# Where does the summing error come from?

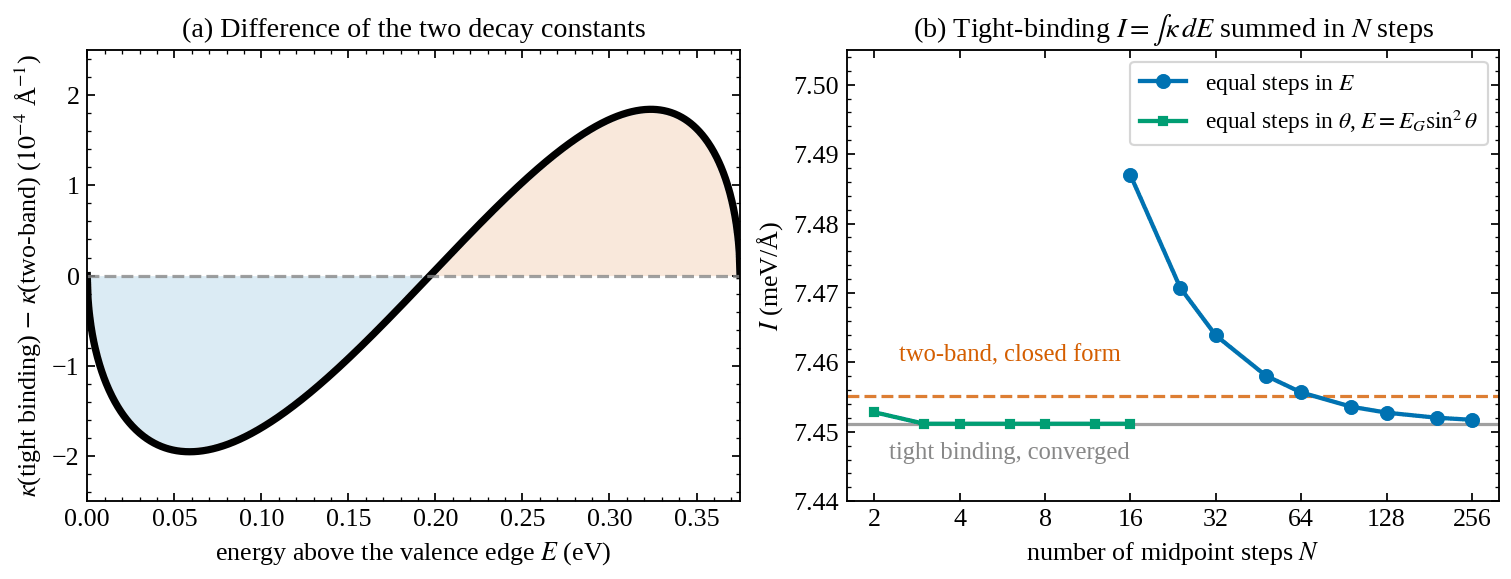

**Examiner:** In a tight-binding model of a semiconductor, $\kappa$ says how fast an electron wave decays at energy $E$ in the gap. Its integral $I$ across the gap governs tunnelling. How many equal energy steps does panel (b) demand?

**Student:** Sixty-four. There the blue point practically meets the dashed line, so the sum is finished and both models agree.

**Examiner:** Follow blue further right.

**Student:** It sinks through the dashed line towards the grey one. So at 64 the leftover step error merely matched the difference between the models.

**Examiner:** Two suspects for that error: the gap's edges, or the rounded maximum of $\kappa$ near mid-gap. Plan a test.

**Student:** I'd sum the middle half of the gap and the two outer quarters separately, first with 16 steps overall, then 32. Blue's total drops by about 0.023 meV/Å between those points. Whichever part supplies most of the drop is guilty.

**Examiner:** Your prediction?

**Student:** The outer quarters. At each edge $\kappa$ starts like a square root, infinitely steep; in panel (a) even the difference between the models leaves zero vertically there. Equal steps in $\theta$ crowd energies towards both edges and smooth out that start. Count how few green needs.

Timing: a run of the calculation behind this took 0.02 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
